# Margin comments on the Smit–Beljers formula with damping

> **Statement.** A uniformly magnetised body has the free energy density $F(\theta,\phi)$. At a stable equilibrium with $\sin\theta\neq0$ and for weak damping, its resonance lies at
> $$\omega_0=\frac{\gamma}{M_s\sin\theta}\sqrt{F_{\theta\theta}F_{\phi\phi}-F_{\theta\phi}^2}$$
> and has the full width
> $$\Delta\omega=\frac{\alpha\gamma}{M_s}\left(F_{\theta\theta}+\frac{F_{\phi\phi}}{\sin^2\theta}\right).$$

**Beside "$\gamma$" and "$\alpha$": the conventions.** Units are SI and $\gamma=g\mu_B/\hbar$ is positive. The unit vector along the magnetisation is $\mathbf m=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta)$, and it obeys the Landau–Lifshitz–Gilbert equation

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf b+\alpha\,\mathbf m\times\dot{\mathbf m},\qquad \mathbf b=-\frac1{M_s}\left(F_\theta\,\mathbf e_\theta+\frac{F_\phi}{\sin\theta}\,\mathbf e_\phi\right).$$

Subscripts on $F$ are partial derivatives. The ratio $F/M_s$ is a field in tesla.

**Beside "equilibrium": where the premise enters.** With $\mathbf m\times\mathbf e_\theta=\mathbf e_\phi$ and $\mathbf m\times\mathbf e_\phi=-\mathbf e_\theta$, the two components are

$$\dot\theta+\alpha\sin\theta\,\dot\phi=-\frac{\gamma}{M_s}\frac{F_\phi}{\sin\theta},\qquad \sin\theta\,\dot\phi-\alpha\dot\theta=\frac{\gamma}{M_s}F_\theta .$$

Expanding the first right-hand side also differentiates $1/\sin\theta$, but that term is multiplied by $F_\phi$, which vanishes at equilibrium. Put $u=\delta\theta$, $v=\sin\theta\,\delta\phi$ and

$$a=F_{\theta\theta},\qquad b=\frac{F_{\phi\phi}}{\sin^2\theta},\qquad c=\frac{F_{\theta\phi}}{\sin\theta},\qquad G=\frac{\gamma}{M_s}.$$

Then

$$\dot u+\alpha\dot v=-G(cu+bv),\qquad \dot v-\alpha\dot u=G(au+cv).$$

**Beside "weak damping": what is dropped.** Solving for the velocities gives

$$\begin{pmatrix}\dot u\\ \dot v\end{pmatrix}=\frac{G}{1+\alpha^2}\begin{pmatrix}-c-\alpha a&-b-\alpha c\\ a-\alpha c&c-\alpha b\end{pmatrix}\begin{pmatrix}u\\ v\end{pmatrix}.$$

The trace and determinant of this matrix fix the exponents $s$ of solutions $e^{st}$:

$$s^2+\Gamma s+\omega_n^2=0,\qquad \Gamma=\frac{\alpha G(a+b)}{1+\alpha^2},\qquad \omega_n^2=\frac{G^2(ab-c^2)}{1+\alpha^2}.$$

Replacing $1+\alpha^2$ by 1 turns $\omega_n$ into $\omega_0$ and $\Gamma$ into $\Delta\omega$.

**Beside "full width": full width of what.** The line is defined here as the normalised power that an oscillator with this characteristic equation absorbs from a force of fixed amplitude:

$$L(\omega)=\frac{\omega^2\Gamma^2}{(\omega_n^2-\omega^2)^2+\omega^2\Gamma^2}.$$

Its maximum, 1, lies at $\omega_n$. It equals $\tfrac12$ where $\omega_n^2-\omega^2=\pm\omega\Gamma$, that is, at

$$\omega_\pm=\sqrt{\omega_n^2+\Gamma^2/4}\pm\Gamma/2 .$$

The difference is $\Gamma$. For an underdamped mode the free amplitude decays at the rate $\Gamma/2$, half the full width. In ordinary frequency the width is $\Delta f=\Gamma/2\pi$.

> **Application.** A model cobalt film lies in the $xy$ plane. Its easy axis is $x$, and a field $B\ge0$ is applied along the hard axis $y$:
> $$\frac{F}{M_s}=-B\sin\theta\sin\phi+\frac{B_d}{2}\cos^2\theta-\frac{B_k}{2}\sin^2\theta\cos^2\phi,\qquad B_k,B_d>0.$$

**Beside "$B_d$": what the symbols contain.** The field $B_d$ combines the demagnetising term with any uniaxial anisotropy along the normal. It is therefore not set equal to $\mu_0M_s$. The in-plane anisotropy constant is $K=M_sB_k/2$. Since the motion depends on $F/M_s$, peak positions and widths give $B_k$ but not $K$ and $M_s$ separately.

**Beside "hard axis": two equilibria, two formulas.** In the plane, $\theta=\pi/2$ and $F_{\theta\phi}=0$. The condition $F_\phi=0$ reads $\cos\phi\,(B_k\sin\phi-B)=0$. For $B<B_k$ the stable solutions have $\sin\phi=B/B_k$, and both give the same second derivatives. For $B>B_k$ the stable solution is $\phi=\pi/2$.

| Range | $F_{\theta\theta}/M_s$ | $F_{\phi\phi}/M_s$ |
|---|---|---|
| $B<B_k$ | $B_d+B_k$ | $(B_k^2-B^2)/B_k$ |
| $B>B_k$ | $B_d+B$ | $B-B_k$ |

With $\bar\gamma=\gamma/2\pi=g\mu_B/h$, the squared resonance frequency $f^2$ is $\bar\gamma^2$ times the product of the two entries in a row. The width $\Delta f$ is $\alpha\bar\gamma$ times their sum.

> **Inverse problem.** The following readings were made for this exercise and rounded as data are. Peak positions and full widths come from fits of $L$.
>
> | Field (mT) | Peak $f$ (GHz) | Full width $\Delta f$ (GHz) |
> |---|---|---|
> | 0 | 8.22 | 0.54 |
> | 30 | 6.41 | not given |
> | 100 | 8.69 | 0.56 |
>
> Each peak has the standard error $u_f=$ 0.02 GHz and each width $u_w=$ 0.01 GHz. All errors are independent. The fields are taken as free of error, and the $g$ factor is assumed to be 2.1. Find $B_k$, $B_d$ and $\alpha$.

Call the nonzero fields $B_1<B_2$, the peaks $f_0,f_1,f_2$ in the order of the table, and the widths $\Delta f_0$ and $\Delta f_2$.

**Beside the second row: which formula applies?** The drop from $f_0$ to $f_1$ does not settle whether $B_1$ lies below $B_k$. Suppose $B_1>B_k$. Then both nonzero fields belong to the saturated state, and

$$\frac{f_2^2}{f_1^2}=\frac{B_2+B_d}{B_1+B_d}\,\frac{B_2-B_k}{B_1-B_k}>\frac{B_2}{B_1}.$$

The data give 1.84 on the left, with a standard error of 0.014, while $B_2/B_1$ is 3.33. The supposition fails, so $B_1<B_k$. Below $B_k$ the frequency falls with field. Since $f_2>f_1$, the field $B_2$ must lie above $B_k$.

**Beside "find $B_k$": a ratio suffices.** Let $r=f_1/f_0$. Dividing the two unsaturated frequencies removes $g$ and $B_d$:

$$r^2=1-\frac{B_1^2}{B_k^2}\quad\Rightarrow\quad B_k=\frac{B_1}{\sqrt{1-r^2}} .$$

This gives $B_k=$ 47.9 mT, between $B_1$ and $B_2$ as required.

**Beside "find $B_d$ and $\alpha$".** The zero-field row now yields

$$S\equiv B_d+B_k=\frac{f_0^2}{\bar\gamma^2B_k},\qquad B_d=S-B_k,\qquad \alpha=\frac{\Delta f_0}{\bar\gamma(S+B_k)} .$$

The results are $B_d=$ 1.58 T and $\alpha=$ 0.0109. The dropped quantity $\alpha^2$ is 1.2 × 10⁻⁴, less than a tenth of the relative error $u_f/f_2$.

**Beside "standard error": how it reaches $B_k$.** Write $x_i=\delta f_i/f_i$ and $\epsilon_i=u_f/f_i$. To first order, differentiating $\ln B_k$ gives

$$\frac{\delta B_k}{B_k}=\kappa(x_1-x_0),\qquad \kappa=\frac{r^2}{1-r^2}.$$

Here $\kappa=$ 1.55. Independent errors add in squares, so

$$\frac{u(B_k)}{B_k}=\kappa\sqrt{\epsilon_0^2+\epsilon_1^2}=\frac{u_f}{f_0}\,\frac{r\sqrt{1+r^2}}{1-r^2}.$$

The last expression grows with $r$. At fixed $u_f$, a choice of $B_1$ closer to $B_k$ therefore fixes $B_k$ better, as long as the weak-damping formula holds.

**Beside "independent": the inferred parameters are not.** From $\ln S=2\ln f_0-\ln B_k-2\ln\bar\gamma$ follows

$$\delta B_d=\left[(2+\kappa)S+\kappa B_k\right]x_0-\kappa(S+B_k)x_1 .$$

Both coefficients have signs opposite to those in $\delta B_k$. The errors of $B_k$ and $B_d$ are thus negatively correlated, and adding separate errors of $S$ and $B_k$ in squares would be wrong. Squaring the coefficients of the original readings gives

$$u(B_d)^2=\left[(2+\kappa)S+\kappa B_k\right]^2\epsilon_0^2+\kappa^2(S+B_k)^2\epsilon_1^2 .$$

For the damping, with $\epsilon_w=u_w/\Delta f_0$, the same procedure gives

$$\left(\frac{u(\alpha)}{\alpha}\right)^2=\epsilon_w^2+\frac{\left[(2+\kappa)S-\kappa B_k\right]^2\epsilon_0^2+\kappa^2(S-B_k)^2\epsilon_1^2}{(S+B_k)^2}.$$

| Parameter of the model film | Value | Standard error |
|---|---|---|
| $B_k$ (mT) | 47.9 | 0.3 |
| $B_d$ (T) | 1.58 | 0.02 |
| $\alpha$ | 0.0109 | 0.0002 |

**Beside the third row: a test with unused readings.** The value of $f_2$ selected the formula but did not enter the parameters. Eliminating $B_d$ predicts

$$f_{2,\rm p}^2=\left(\frac{B_2}{B_k}-1\right)f_0^2+\bar\gamma^2(B_2-B_k)^2 .$$

With $Q=B_2f_0^2/B_k+2\bar\gamma^2B_k(B_2-B_k)$, its error is

$$\delta f_{2,\rm p}=\frac{\left[2(B_2/B_k-1)f_0^2+\kappa Q\right]x_0-\kappa Q\,x_1}{2f_{2,\rm p}} .$$

The prediction is 8.70 GHz with a standard error of 0.07 GHz, and the reading is 8.69 GHz. They agree within that error.

The squared resonance frequency falls to zero at $B_k$ and rises again beyond it, where the unused reading lies close to the curve. The curve joins the weak-damping formulas for the two ranges, with $B_k=$ 47.9 mT, $B_d=$ 1.58 T and the assumed $g=$ 2.1 held fixed.

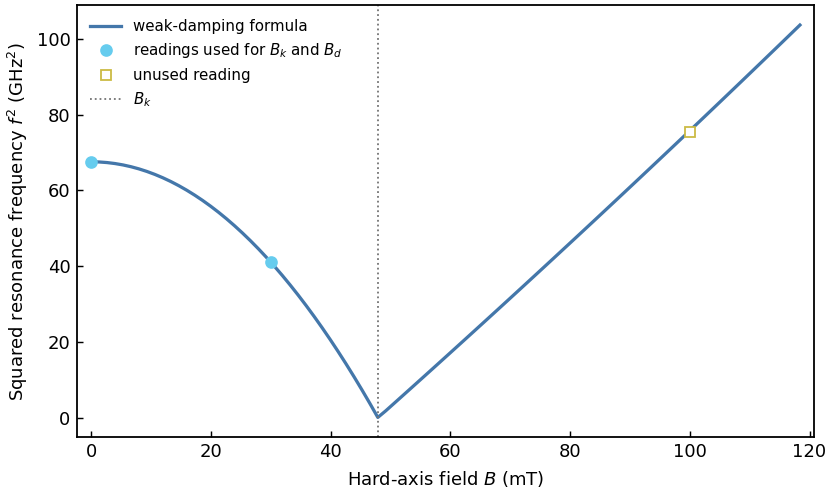

The width in the saturated state should be

$$\Delta f_{2,\rm p}=\Delta f_0\,\frac{2B_2+S-2B_k}{S+B_k},$$

which is 0.558 GHz. It differs from the reading by less than $u_w$.

**Beside "assumed": could $g$ be inferred too?** Three peaks and three unknowns permit it formally. Solving the prediction for $\bar\gamma$, with the reading $f_2$ in place of $f_{2,\rm p}$, gives

$$\bar\gamma=\frac{\sqrt D}{B_2-B_k},\qquad D=f_2^2-\left(\frac{B_2}{B_k}-1\right)f_0^2 .$$

$D$ is a difference of two nearly equal terms: it is 0.028 of $f_2^2$. Let

$$\eta=\kappa\left(\frac{B_2f_0^2}{2B_kD}+\frac{B_k}{B_2-B_k}\right).$$

Then

$$\frac{\delta g}{g}=\frac{f_2^2}{D}x_2-\left[\frac{(B_2/B_k-1)f_0^2}{D}+\eta\right]x_0+\eta x_1 .$$

The result would be $g=$ 2.0 with a first-order standard error of 0.6. These peaks therefore agree with the assumed value but do not determine it usefully.

**Beside the answers: the price of that assumption.** At fixed data, a small relative change $\delta g/g$ leaves $B_k$ unchanged and causes

$$\frac{\delta S}{S}=-2\frac{\delta g}{g},\qquad \frac{\delta\alpha}{\alpha}=\frac{S-B_k}{S+B_k}\,\frac{\delta g}{g}.$$

The last factor is 0.943 here. A larger assumed $g$ thus lowers the inferred $B_d$ and raises the inferred $\alpha$. The tabulated standard errors hold at the assumed $g$ and do not include this shift.